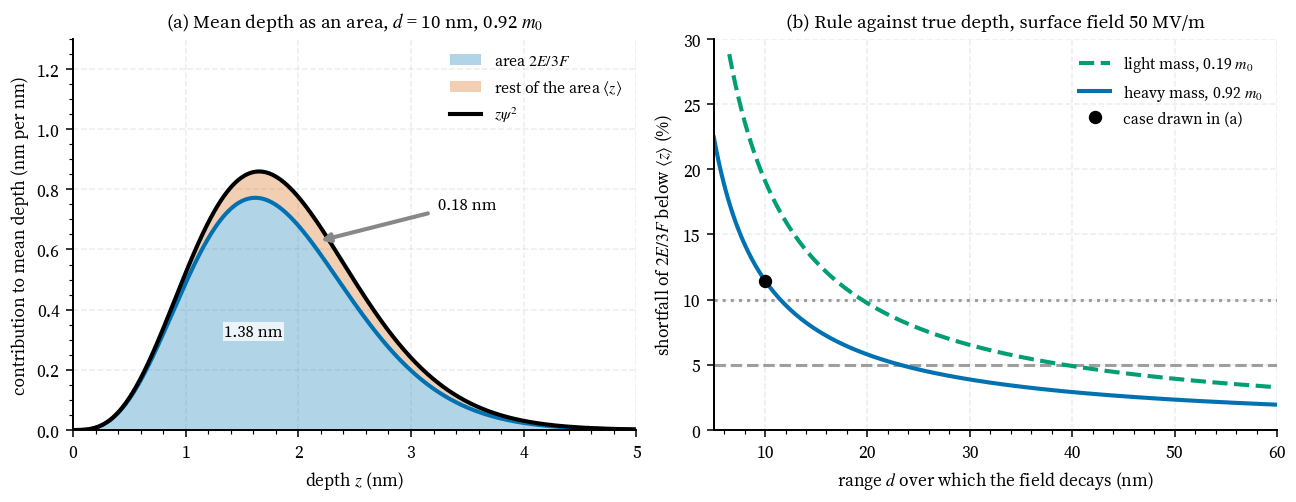

# When is $2E/3F$ a good enough depth?

For an electron held against a hard wall by a uniform force $F$, the virial theorem gives the mean depth exactly: $\langle z\rangle = 2E/3F$, with $E$ measured from the band edge at the wall. Here the rule is tested on the lowest subbands of a silicon model well whose field decays exponentially over a range $d$. $F$ is the force at the surface, and $E$ is the computed energy of the decaying-field well.

## From areas to a percentage

In (a), the whole area under the black curve is $\langle z\rangle$, and the blue part is what the rule returns. Compare areas, not peak heights: the missing strip lies mostly on the deep side of the maximum, where the field has weakened more. Its share is $0.18/(1.38+0.18)\approx 11.5\%$, the height of the black dot in (b).

## From a tolerance to a range

In (b), choose a tolerance, follow its grey line to a curve and drop to the axis. The rule is good enough to the right of that point. For 5% and the heavy mass, this means $d$ above about 23 nm.

Now find the light-mass crossing on the same line. Its distance from $d=0$ is larger by $(0.92/0.19)^{1/3}\approx1.69$, because the error depends only on $d/l$, where $l=(\hbar^2/2mF)^{1/3}$ and $m$ is the mass normal to the surface. The two curves are one curve, stretched horizontally.

With $l=0.94$ nm for the heavy mass, the 5% condition becomes $d\gtrsim25\,l$ for either mass and any surface field. At 10 MV/m, $l$ grows by $5^{1/3}\approx1.71$, so the heavy-mass limit moves to roughly 40 nm.

An inversion layer that supplies most of its own surface field has a decay range of only a few nanometres, well outside this range. It needs a self-consistent potential.